# The $l$-type doubling constant of a linear molecule

## Conventions and premises

A linear molecule of $N\ge 3$ atoms is in a $^1\Sigma^+$ electronic state and moves on a single Born–Oppenheimer potential surface $V$. At equilibrium its atoms, of masses $m_i$, lie at positions $z_i$ on the molecule-fixed $z$ axis, with the centre of mass at the origin. The equilibrium moment of inertia and rotational constant are

$$I=\sum_i m_i z_i^2,\qquad B=\frac{\hbar^2}{2I}.$$

There are $N-1$ stretching modes $s$ with normal coordinates $Q_s$, and $N-2$ doubly degenerate bending modes $t$ with coordinates $Q_{tx}$, $Q_{ty}$. The symbols $\omega_s$ and $\omega_t$ denote the harmonic quanta as energies. Numerical values of energies are divided by $hc$ and quoted in cm$^{-1}$. The angular momenta $\mathbf J$ and $\boldsymbol\pi$ are measured in units of $\hbar$.

The displacements of the atoms are

$$\sqrt{m_i}\,\Delta z_i=\sum_s L_{is}Q_s,\qquad \sqrt{m_i}\,\Delta x_i=\sum_t L_{it}Q_{tx},\qquad \sqrt{m_i}\,\Delta y_i=\sum_t L_{it}Q_{ty}. \tag{1}$$

The $N$-component vectors $\mathbf L_s$ are orthonormal among themselves, and so are the $\mathbf L_t$. Translation and rotation are represented by the unit vectors $\mathbf u$ and $\boldsymbol\rho$, with components $u_i=(m_i/\sum_j m_j)^{1/2}$ and $\rho_i=z_i(m_i/I)^{1/2}$. The Eckart conditions make every $\mathbf L_s$ orthogonal to $\mathbf u$, and every $\mathbf L_t$ orthogonal to both $\mathbf u$ and $\boldsymbol\rho$.

The starting point is Watson's Hamiltonian for a linear molecule,

$$H=\frac12\sum_\alpha P_\alpha^2+V+\frac{\hbar^2}{2I'}\left[(J_x-\pi_x)^2+(J_y-\pi_y)^2\right],\qquad I'=I\left[1+\sum_s\frac{(\boldsymbol\rho\cdot\mathbf L_s)\,Q_s}{\sqrt I}\right]^2. \tag{2}$$

Here $P_\alpha$ is conjugate to $Q_\alpha$, the index $\alpha$ runs over all normal coordinates, and $\boldsymbol\pi$ is the vibrational angular momentum. Equation (2) is used in its isomorphic form. The molecule-fixed components of $\mathbf J$ commute with the vibrational operators, obey $[J_x,J_y]=-iJ_z$, and act on symmetric-top states $|J,k\rangle$. The physical states are those in which $k$ equals the eigenvalue $l$ of $\pi_z$. With $J_\pm=J_x\pm iJ_y$ and $X=J(J+1)$, the phases are fixed by

$$J_\pm|J,k\rangle=\sqrt{X-k(k\mp1)}\;|J,k\mp1\rangle, \tag{3}$$

so that $J_+$ lowers $k$.

We study a level in which one bend $t$ carries $v$ quanta and all other modes are unexcited. Two premises define the perturbation treatment.

1. The parameter $\varepsilon=(B/\omega)^{1/2}$ is small, where $\omega$ is a typical vibrational quantum. The terms of degree $n$ in $V$ are of order $\varepsilon^{n-2}\omega$.
2. There is no resonance. Every other harmonic level that the perturbation connects with the level studied is separated from it by a gap large compared with the coupling. In counting orders, these gaps are of order $\omega$, and $J$ and $v$ are held fixed.

## Problem 1. Coriolis constants and their sum rules

Express $\boldsymbol\pi$ in normal coordinates by means of the Coriolis constants $\zeta_{st}=\mathbf L_s\cdot\mathbf L_t$. Prove that $\sum_s\zeta_{st}^2=1$ for each bend, and that $\pi_x$ and $\pi_y$ commute with $I'$.

**Solution.** The vibrational angular momentum is the sum over atoms of the vector product of mass-weighted displacement and conjugate momentum. The momenta have the expansions (1) with $P$ in place of $Q$. In the $x$ and $y$ components a stretching vector meets a bending vector, and the sum over atoms gives $\zeta_{st}$. In the $z$ component two bending vectors meet, and their orthonormality applies. Thus

$$\begin{aligned}\hbar\pi_x&=\sum_{s,t}\zeta_{st}\,(Q_{ty}P_s-Q_sP_{ty}),\\ \hbar\pi_y&=-\sum_{s,t}\zeta_{st}\,(Q_{tx}P_s-Q_sP_{tx}),\\ \hbar\pi_z&=\sum_t(Q_{tx}P_{ty}-Q_{ty}P_{tx}).\end{aligned} \tag{4}$$

The $N-1$ vectors $\mathbf L_s$ together with $\mathbf u$ form an orthonormal basis of the $N$-dimensional space. A bending vector has no component along $\mathbf u$, so $\mathbf L_t=\sum_s\zeta_{st}\mathbf L_s$. Taking the scalar product of this expansion first with $\mathbf L_t$ and then with $\boldsymbol\rho$ gives

$$\sum_s\zeta_{st}^2=1,\qquad \sum_s\zeta_{st}\,(\boldsymbol\rho\cdot\mathbf L_s)=0. \tag{5}$$

From (4), the commutator of $\pi_x$ with $\sum_s(\boldsymbol\rho\cdot\mathbf L_s)Q_s$ is $-i\sum_tQ_{ty}\sum_s\zeta_{st}(\boldsymbol\rho\cdot\mathbf L_s)$, which vanishes by the second rule. The same argument holds for $\pi_y$. Both therefore commute with $I'$, and the position of the factor $1/I'$ in (2) is immaterial.

## Problem 2. States of definite $l$ and definite parity

Construct the harmonic states of the bend with definite $l$. Form the parity eigenstates with $|l|=1$, and identify the matrix element that separates them in energy.

**Solution.** For a stretch, introduce ladder operators by

$$Q_s=\frac{\hbar}{\sqrt{2\omega_s}}\,(a_s+a_s^\dagger),\qquad P_s=i\sqrt{\frac{\omega_s}{2}}\,(a_s^\dagger-a_s). \tag{6}$$

Define $b_x$ and $b_y$ for the two components of the bend in the same way, with $\omega_t$ in place of $\omega_s$. The bend contributes $i(b_xb_y^\dagger-b_x^\dagger b_y)$ to $\pi_z$. In terms of the circular operators

$$b_\pm=\frac{b_x\mp ib_y}{\sqrt2},\qquad n_\pm=b_\pm^\dagger b_\pm,$$

this contribution is $n_+-n_-$. Hence $v=n_++n_-$ and $l=n_+-n_-$, and $l$ takes the values $v,v-2,\dots,-v$. The physical basis states at given $v$ and $J$ are

$$|l\rangle=\frac{(b_+^\dagger)^{n_+}(b_-^\dagger)^{n_-}}{\sqrt{n_+!\,n_-!}}\,|0\rangle\,|J,k=l\rangle,\qquad n_\pm=\frac{v\pm l}{2},\qquad |l|\le J. \tag{7}$$

States with $|l|=1$ exist for odd $v$ and $J\ge1$.

The space inversion $E^*$ is equivalent to a reflection of the displacements in the $xz$ plane combined with a rotation of the molecular frame by $\pi$ about $y$. The reflection reverses $b_y$ and so exchanges $b_+$ with $b_-$. With the phases (3), the rotation sends $|J,k\rangle$ to $(-1)^{J-k}|J,-k\rangle$. The $\Sigma^+$ electronic state is unchanged. Therefore

$$E^*|l\rangle=(-1)^{J-l}\,|{-l}\rangle .$$

Levels of parity $(-1)^J$ are labelled $e$, and levels of parity $-(-1)^J$ are labelled $f$. For $|l|=1$,

$$|e\rangle=\frac{|1\rangle-|{-1}\rangle}{\sqrt2},\qquad |f\rangle=\frac{|1\rangle+|{-1}\rangle}{\sqrt2}.$$

Let $H_{\rm eff}$ be the effective Hamiltonian that degenerate perturbation theory gives within the set (7). It commutes with $E^*$, so its diagonal elements for $l$ and $-l$ are equal, and its element between $|1\rangle$ and $|{-1}\rangle$ is real. It follows that

$$\Delta\equiv\langle f|H_{\rm eff}|f\rangle-\langle e|H_{\rm eff}|e\rangle=2\,\langle1|H_{\rm eff}|{-1}\rangle. \tag{8}$$

The doubling thus requires an operator that changes $k$ and $l$ together by two units.

## Problem 3. The term responsible for the doubling

Find the lowest order in $\varepsilon$ at which the element in (8) can be nonzero. Decide whether the anharmonic part of $V$ contributes at that order.

**Solution.** Let $H_0$ be the harmonic vibrational Hamiltonian and $V_{\rm anh}$ the rest of the potential. Expanding the squares in (2), with $J_x^2+J_y^2=X-J_z^2$, gives

$$H=H_0+V_{\rm anh}+B\frac{I}{I'}\left(X-J_z^2+\pi_x^2+\pi_y^2\right)-2B\frac{I}{I'}\left(J_x\pi_x+J_y\pi_y\right).$$

The first three terms commute with $J_z$ and cannot change $k$. The last term is linear in $J_\pm$ and changes $k$ by one unit. A path from $k=-1$ to $k=1$ must contain it at least twice.

By (6), $Q_s/\sqrt I=(B/\omega_s)^{1/2}(a_s+a_s^\dagger)$, so $I/I'=1+O(\varepsilon)$. The leading part of the last term is the Coriolis operator

$$H_C=-2B\,(J_x\pi_x+J_y\pi_y), \tag{9}$$

which is of order $B=\varepsilon^2\omega$. Two factors of $H_C$ and one energy denominator give an element of order $\varepsilon^4\omega=B^2/\omega$.

Any other path contains either a correction from $I/I'$ or a further perturbation with a further denominator. The former costs at least one power of $\varepsilon$. Among the latter, $V_{\rm anh}$ costs at least one power, and the terms proportional to $B$ cost at least two. At order $B^2/\omega$ the doubling is therefore given by second-order perturbation theory in $H_C$ with harmonic energy denominators, and it is independent of the anharmonic force constants.

## Problem 4. The Coriolis operator in ladder form

Write $H_C$ as a sum of terms each of which changes the harmonic energy by a definite amount. Verify that each term preserves the condition $k=l$.

**Solution.** Let $b$ stand for $b_x$ or $b_y$, and let $Q_t$, $P_t$ be the corresponding coordinate and momentum. From (6),

$$\frac{Q_tP_s-Q_sP_t}{\hbar}=\frac i2\left[\sqrt{\frac{\omega_s}{\omega_t}}\,(b+b^\dagger)(a_s^\dagger-a_s)-\sqrt{\frac{\omega_t}{\omega_s}}\,(a_s+a_s^\dagger)(b^\dagger-b)\right].$$

Collecting like products turns the right side into

$$i\left[c_+(a_s^\dagger b-a_sb^\dagger)+c_-(a_s^\dagger b^\dagger-a_sb)\right],\qquad c_\pm=\frac{\omega_s\pm\omega_t}{2\sqrt{\omega_s\omega_t}},$$

where the dependence of $c_\pm$ on $s$ and $t$ is understood. By (4) and (9), $J_x$ multiplies this expression with $b=b_y$, and $-J_y$ multiplies it with $b=b_x$. The bending and rotational operators thus enter through the combination

$$D_t=J_xb_y-J_yb_x=\frac{i}{\sqrt2}\,(J_+b_+-J_-b_-) \tag{10}$$

and its adjoint. The second form follows from $b_x=(b_++b_-)/\sqrt2$ and $b_y=i(b_+-b_-)/\sqrt2$. The result is

$$H_C=-2iB\sum_{s,t}\zeta_{st}\left[c_+\left(a_s^\dagger D_t-a_sD_t^\dagger\right)+c_-\left(a_s^\dagger D_t^\dagger-a_sD_t\right)\right]. \tag{11}$$

The terms with $c_+$ exchange a bending quantum for a stretching quantum, or the reverse, and change the harmonic energy by $\pm(\omega_s-\omega_t)$. The terms with $c_-$ create or destroy one quantum of each and change it by $\pm(\omega_s+\omega_t)$. Every term changes a stretching quantum number, so $H_C$ has no first-order effect within the set (7).

In (10), $J_+b_+$ lowers both $k$ and $l$ by one, and $J_-b_-$ raises both by one. Hence $D_t$ and its adjoint conserve $k-l$, and the intermediate states reached from a physical state are physical.

## Problem 5. The doubling constant

Show that the part of the second-order Hamiltonian that changes $k$ has the form

$$H_q=\frac{q_t}{2}\,W,\qquad W=J_-^2\,b_+^\dagger b_-+J_+^2\,b_-^\dagger b_+, \tag{12}$$

and find $q_t$.

**Solution.** The stretches are initially unexcited, so the first factor of $H_C$ must create a stretching quantum and the second must remove the same quantum. For the excited bend there are two paths through each stretch.

On the first path, $a_s^\dagger D_t$ leads to a level higher by $\omega_s-\omega_t$, and $a_sD_t^\dagger$ leads back. On the second, $a_s^\dagger D_t^\dagger$ leads to a level higher by $\omega_s+\omega_t$, and $a_sD_t$ leads back. In each case the return operator is the adjoint of the outgoing one, and the denominator is the initial energy minus the intermediate energy. The two paths give

$$H^{(2)}=-4B^2\sum_s\zeta_{st}^2\left[\frac{c_+^2}{\omega_s-\omega_t}\,D_t^\dagger D_t+\frac{c_-^2}{\omega_s+\omega_t}\,D_tD_t^\dagger\right]. \tag{13}$$

An unexcited bend $t'$ contributes through the second path. The average of $D_{t'}D_{t'}^\dagger$ in its ground state is $J_x^2+J_y^2$, which does not change $k$. A path that leaves through one bend and returns through another ends outside the set (7). The other bends therefore add nothing to $H_q$.

Multiplying out (10), with the order of the operators kept, gives

$$\begin{aligned}D_t^\dagger D_t&=\tfrac12\left[J_-J_+\,n_++J_+J_-\,n_--W\right],\\ D_tD_t^\dagger&=\tfrac12\left[J_+J_-\,(n_++1)+J_-J_+\,(n_-+1)-W\right].\end{aligned}$$

The terms in $J_\pm J_\mp$ are diagonal in the basis (7) and drop out of (8). Both products have the same off-diagonal part, $-W/2$. Inserting it into (13) yields (12) with

$$q_t=4B^2\sum_s\zeta_{st}^2\left[\frac{c_+^2}{\omega_s-\omega_t}+\frac{c_-^2}{\omega_s+\omega_t}\right].$$

Over a common denominator the bracket is

$$\frac{(\omega_s+\omega_t)^3+(\omega_s-\omega_t)^3}{4\omega_s\omega_t(\omega_s^2-\omega_t^2)}=\frac{\omega_s^2+3\omega_t^2}{2\omega_t(\omega_s^2-\omega_t^2)}=\frac{1}{2\omega_t}\left[1+\frac{4\omega_t^2}{\omega_s^2-\omega_t^2}\right].$$

The first sum rule in (5) performs the sum over the constant term, and the $l$-type doubling constant is

$$\boxed{\,q_t=\frac{2B^2}{\omega_t}\left[1+4\sum_s\frac{\zeta_{st}^2\,\omega_t^2}{\omega_s^2-\omega_t^2}\right]\,} \tag{14}$$

The leading 1 and the explicit sum both originate in the Coriolis coupling to the stretches. If every stretch with $\zeta_{st}\ne0$ has $\omega_s>\omega_t$, the sum is positive and $q_t>2B^2/\omega_t$.

## Problem 6. The splitting of the $|l|=1$ level

Evaluate the matrix elements of $H_q$. Find the splitting for odd $v$ and the order of the $e$ and $f$ components. State the additional condition needed when $v\ge3$.

**Solution.** The first term of $W$ raises $k$ and $l$ by two. Acting on (7), $b_+^\dagger b_-$ gives the factor

$$\sqrt{(n_++1)\,n_-}=\tfrac12\sqrt{(v+l+2)(v-l)},$$

and two applications of (3) give the rotational factor. Hence

$$\langle l+2|H_q|l\rangle=\frac{q_t}{4}\sqrt{(v+l+2)(v-l)}\,\sqrt{[X-l(l+1)]\,[X-(l+1)(l+2)]}. \tag{15}$$

For $l=-1$ the first root equals $v+1$ and the second equals $X$. Equation (8) then gives

$$\boxed{\,\Delta=E_f-E_e=\frac{q_t}{2}\,(v+1)\,J(J+1)\,} \tag{16}$$

For positive $q_t$ the $f$ component lies above the $e$ component.

For $v=1$ the set (7) consists of $|1\rangle$ and $|{-1}\rangle$. The states $|e\rangle$ and $|f\rangle$ are then eigenstates of $H_{\rm eff}$, and the splitting is $q_tJ(J+1)$.

For $v\ge3$ and $J\ge3$, equation (15) also couples each $|l|=1$ state to the $|l|=3$ state of the same parity. Call this element $\eta$, and let $\delta$ be the diagonal energy of $|3\rangle$ minus that of $|1\rangle$. To second order in $\eta$, the $f$ level moves by $-\eta^2/(\delta-\Delta/2)$ and the $e$ level by $-\eta^2/(\delta+\Delta/2)$. The splitting changes by

$$-\frac{\eta^2\,\Delta}{\delta^2-\Delta^2/4},$$

which is a fraction $-\eta^2/\delta^2$ of $\Delta$ when $|\Delta|\ll|\delta|$. For these levels, (16) therefore holds under the additional premise that the elements (15) are small compared with the spacings between the diagonal energies of different $|l|$.

## Problem 7. Normal modes of a model of C₂H₂

Model acetylene as a centrosymmetric linear chain H–C–C–H, with atoms numbered 1 to 4 along $z$, C–H length $r$ and C–C length $d$. Take the quadratic part of the potential to be

$$V_2=\tfrac12f_r(\delta r_1^2+\delta r_2^2)+\tfrac12f_d\,\delta d^2+\sum_{x,y}\left[\tfrac12f_\theta(\theta_1^2+\theta_2^2)+f_{\theta\theta}\,\theta_1\theta_2\right],$$

with $f_r>0$, $f_d>0$ and $f_\theta>|f_{\theta\theta}|$. The bond extensions are $\delta r_1=\Delta z_2-\Delta z_1$, $\delta d=\Delta z_3-\Delta z_2$ and $\delta r_2=\Delta z_4-\Delta z_3$. The bending angles in the $xz$ plane, in radians, are

$$\theta_1=\frac{\Delta x_1-\Delta x_2}{r}+\frac{\Delta x_3-\Delta x_2}{d},\qquad \theta_2=\frac{\Delta x_4-\Delta x_3}{r}+\frac{\Delta x_2-\Delta x_3}{d},$$

and likewise in the $yz$ plane. Find the five harmonic quanta and all Coriolis constants.

**Solution.** The carbon atoms lie at $\pm z_C$ with $z_C=d/2$, and the hydrogen atoms at $\pm z_H$ with $z_H=r+d/2$. Thus $I=2(m_Hz_H^2+m_Cz_C^2)$. For each mode write $V_2=\tfrac12\lambda Q^2$, so that $\omega=\hbar\sqrt\lambda$.

Inversion through the centre exchanges atoms 1 and 4, exchanges atoms 2 and 3, and reverses the displacements. Vectors of the form $(a,b,b,a)$ are therefore ungerade, and vectors of the form $(-a,-b,b,a)$ are gerade. The two subspaces are orthogonal, so every $\zeta$ between a gerade and an ungerade mode vanishes.

*Ungerade modes.* This two-dimensional subspace contains $\mathbf u$. The direction orthogonal to $\mathbf u$ serves for both the antisymmetric stretch $\nu_3$ ($\Sigma_u^+$) and the cis bend $\nu_5$ ($\Pi_u$):

$$\mathbf L_3=\mathbf L_5=\frac{(\sqrt{m_C},\,-\sqrt{m_H},\,-\sqrt{m_H},\,\sqrt{m_C})}{\sqrt{2(m_H+m_C)}},\qquad \zeta_{35}=1.$$

Let $\mu=m_Hm_C/(m_H+m_C)$. By (1), the stretch has $\delta r_2=-\delta r_1=Q/\sqrt{2\mu}$ and $\delta d=0$, and the bend has $\theta_1=\theta_2=Q/(r\sqrt{2\mu})$. Substitution in $V_2$ gives

$$\lambda_3=\frac{f_r}{\mu},\qquad \lambda_5=\frac{f_\theta+f_{\theta\theta}}{\mu r^2}. \tag{17}$$

*Gerade bend.* Use the basis $\mathbf g_1=(-1,0,0,1)/\sqrt2$ and $\mathbf g_2=(0,-1,1,0)/\sqrt2$. The rotation vector is $\boldsymbol\rho=\cos\phi\,\mathbf g_1+\sin\phi\,\mathbf g_2$, with

$$\cos\phi=z_H\sqrt{2m_H/I},\qquad \sin\phi=z_C\sqrt{2m_C/I}.$$

The trans bend $\nu_4$ ($\Pi_g$) is orthogonal to it, so $\mathbf L_4=\sin\phi\,\mathbf g_1-\cos\phi\,\mathbf g_2$. Its displacements are $\Delta x_4=-\Delta x_1=Q\sin\phi/\sqrt{2m_H}$ and $\Delta x_3=-\Delta x_2=-Q\cos\phi/\sqrt{2m_C}$. They give

$$\theta_2=-\theta_1=\frac{z_C\,\Delta x_4-z_H\,\Delta x_3}{r\,z_C}=\frac{Q}{rd}\sqrt{\frac{I}{m_Hm_C}},$$

and hence

$$\lambda_4=\frac{2I\,(f_\theta-f_{\theta\theta})}{m_Hm_C\,r^2d^2}. \tag{18}$$

*Gerade stretches.* Amplitudes $\xi_1$ and $\xi_2$ along $\mathbf g_1$ and $\mathbf g_2$ produce $\delta r_1=\delta r_2=\xi_1/\sqrt{2m_H}-\xi_2/\sqrt{2m_C}$ and $\delta d=2\xi_2/\sqrt{2m_C}$. Then $V_2=\tfrac12\sum_{i,j}K_{ij}\xi_i\xi_j$, with

$$K_{11}=\frac{f_r}{m_H},\qquad K_{22}=\frac{f_r+2f_d}{m_C},\qquad K_{12}=K_{21}=-\frac{f_r}{\sqrt{m_Hm_C}}.$$

The eigenvalues for the two $\Sigma_g^+$ modes $\nu_1$ and $\nu_2$ are

$$\lambda_{1,2}=\frac{K_{11}+K_{22}}{2}\pm\sqrt{\left(\frac{K_{11}-K_{22}}{2}\right)^2+K_{12}^2}. \tag{19}$$

Write the eigenvectors as $\mathbf L_1=\cos\chi\,\mathbf g_1-\sin\chi\,\mathbf g_2$ and $\mathbf L_2=\sin\chi\,\mathbf g_1+\cos\chi\,\mathbf g_2$. The first row of the eigenvalue equation gives $\tan\chi=(\lambda_1-K_{11})/|K_{12}|$, with $\chi$ acute. The scalar products with $\mathbf L_4$ are

$$\zeta_{14}=\sin(\phi+\chi),\qquad \zeta_{24}=-\cos(\phi+\chi), \tag{20}$$

and their squares add to 1, as (5) requires.

## Problem 8. The constants $q_4$ and $q_5$

Take the given masses $m_H$ = 1.008 amu and $m_C$ = 12 amu. The following parameters of the model are assumed:

- bond lengths $r$ = 1.06 Å and $d$ = 1.20 Å;
- stretching constants $f_r$ = 40 eV/Å² and $f_d$ = 100 eV/Å²;
- bending constants $f_\theta$ = 1.6 eV and $f_{\theta\theta}$ = 0.6 eV.

Calculate the doubling constants of $\nu_4$ and $\nu_5$, and account for their order. All numerical results below belong to this model.

**Solution.** The moment of inertia is 14.20 amu Å², so $B$ = 1.188 cm$^{-1}$. Equations (17) to (19) give the harmonic quanta.

| Mode | Symmetry | $\omega$ (cm$^{-1}$) |
|---|---|---|
| $\nu_1$ | $\Sigma_g^+$ | 3497 |
| $\nu_2$ | $\Sigma_g^+$ | 2000 |
| $\nu_3$ | $\Sigma_u^+$ | 3420 |
| $\nu_4$ | $\Pi_g$ | 628.1 |
| $\nu_5$ | $\Pi_u$ | 756.7 |

The two angles are $\phi$ = 51.3° and $\chi$ = 24.7°. By (20), $\zeta_{14}$ = 0.970 and $\zeta_{24}$ = −0.242.

The trans bend couples to the two gerade stretches, and the cis bend to the ungerade stretch with $\zeta_{35}=1$. Equation (14) becomes

$$q_4=\frac{2B^2}{\omega_4}\left[1+\frac{4\zeta_{14}^2\,\omega_4^2}{\omega_1^2-\omega_4^2}+\frac{4\zeta_{24}^2\,\omega_4^2}{\omega_2^2-\omega_4^2}\right],\qquad q_5=\frac{2B^2}{\omega_5}\left[1+\frac{4\omega_5^2}{\omega_3^2-\omega_5^2}\right].$$

| Quantity | $\nu_4$ | $\nu_5$ |
|---|---|---|
| $2B^2/\omega_t$ (cm$^{-1}$) | 0.00449 | 0.00373 |
| Term from $\nu_1$ | 0.126 | 0 |
| Term from $\nu_2$ | 0.0256 | 0 |
| Term from $\nu_3$ | 0 | 0.206 |
| Whole bracket | 1.151 | 1.206 |
| $q_t$ (cm$^{-1}$) | 0.00517 | 0.00449 |
| $q_t/h$ (MHz) | 155 | 135 |

All three stretches lie above both bends, so both constants are positive and $f$ lies above $e$ in both fundamentals. The trans bend has the smaller quantum and hence the larger prefactor. This outweighs its smaller bracket, and $q_4>q_5$.

The plot below shows $q_4$ and $q_5$ from (14), together with their prefactors $2B^2/\omega_t$, as $f_{\theta\theta}$ is varied with $f_\theta$ = 1.6 eV and all other parameters held fixed. The sum over the stretches lifts each constant above its prefactor, and increasing $f_{\theta\theta}$ softens the trans bend and stiffens the cis bend, so that $q_4$ rises and $q_5$ falls. The two constants change order close to the point where $\omega_4=\omega_5$, at $f_{\theta\theta}$ = 0.33 eV, and the assumed value of 0.6 eV lies on the side with $q_4>q_5$.

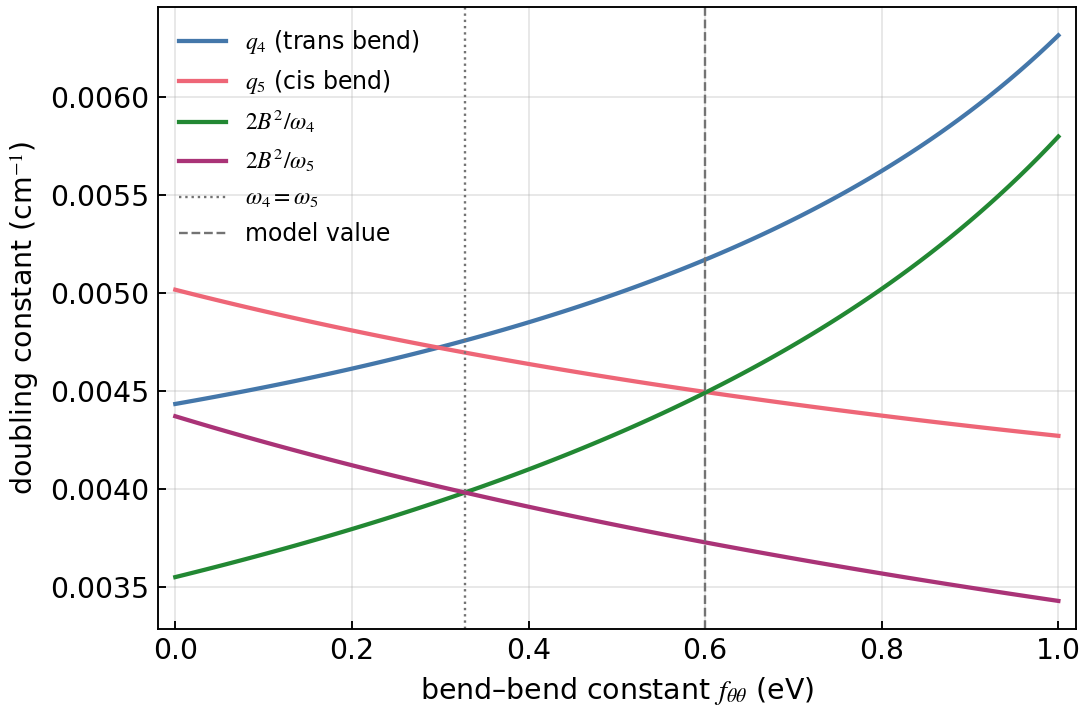

## Problem 9. The doublets in the $\nu_4$ and $\nu_5$ fundamentals

Tabulate the splittings of the two $v=1$ levels of the model up to $J$ = 20, and check the Coriolis mixing with the stretching fundamentals at the highest $J$. Show how the splitting follows from the line positions of an electric-dipole band, taking the ground-state rotational energies as $B_0J(J+1)$ with a constant $B_0$.

**Solution.** For $v=1$, equation (16) gives $\Delta=q_tJ(J+1)$.

| $J$ | $\Delta$ in $\nu_4$ (cm$^{-1}$) | $\Delta$ in $\nu_5$ (cm$^{-1}$) |
|---|---|---|
| 1 | 0.0103 | 0.00899 |
| 5 | 0.155 | 0.135 |
| 10 | 0.569 | 0.494 |
| 20 | 2.17 | 1.89 |

For $v=1$, equations (3) and (10) show that $D_t$ annihilates $|f\rangle$ and turns $|e\rangle$ into $i\sqrt X\,|0\rangle|J,0\rangle$. By (11), the stretching fundamental $s$ is therefore mixed into the $e$ level with an amplitude of magnitude

$$\frac{2B\,|\zeta_{st}|\,c_+\sqrt X}{\omega_s-\omega_t}.$$

At $J$ = 20 this is 0.0229 for $\nu_1$ in $\nu_4$, 0.0101 for $\nu_2$ in $\nu_4$, and 0.0237 for $\nu_3$ in $\nu_5$. Each is small compared with 1, as premise 2 requires.

An electric-dipole transition connects gerade with ungerade states. From the $\Sigma_g^+$ ground state it reaches $\nu_5$ and does not reach $\nu_4$. It also reverses the parity, which is $(-1)^{J''}$ for a ground level of angular momentum $J''$. The Q branch, with $J=J''$, therefore ends on $f$ levels, whereas the P and R branches, with $J=J''\mp1$, end on $e$ levels.

Label each line by $J''$. The three lines that end on the doublet with angular momentum $J$ have the transition energies

$$\begin{aligned}\mathrm Q(J)&=E_f-B_0J(J+1),\\ \mathrm R(J-1)&=E_e-B_0J(J-1),\\ \mathrm P(J+1)&=E_e-B_0(J+1)(J+2).\end{aligned}$$

The mean of the last two, with weights $J+1$ and $J$, is $E_e-B_0J(J+1)$. Subtracting it from the first removes both the band origin and $B_0$:

$$\mathrm Q(J)-\frac{(J+1)\,\mathrm R(J-1)+J\,\mathrm P(J+1)}{2J+1}=q_5\,J(J+1).$$

For the $\nu_5$ band of the model, this combination plotted against $J(J+1)$ is a straight line through the origin with slope 0.00449 cm$^{-1}$, and it reaches 1.89 cm$^{-1}$ at $J$ = 20.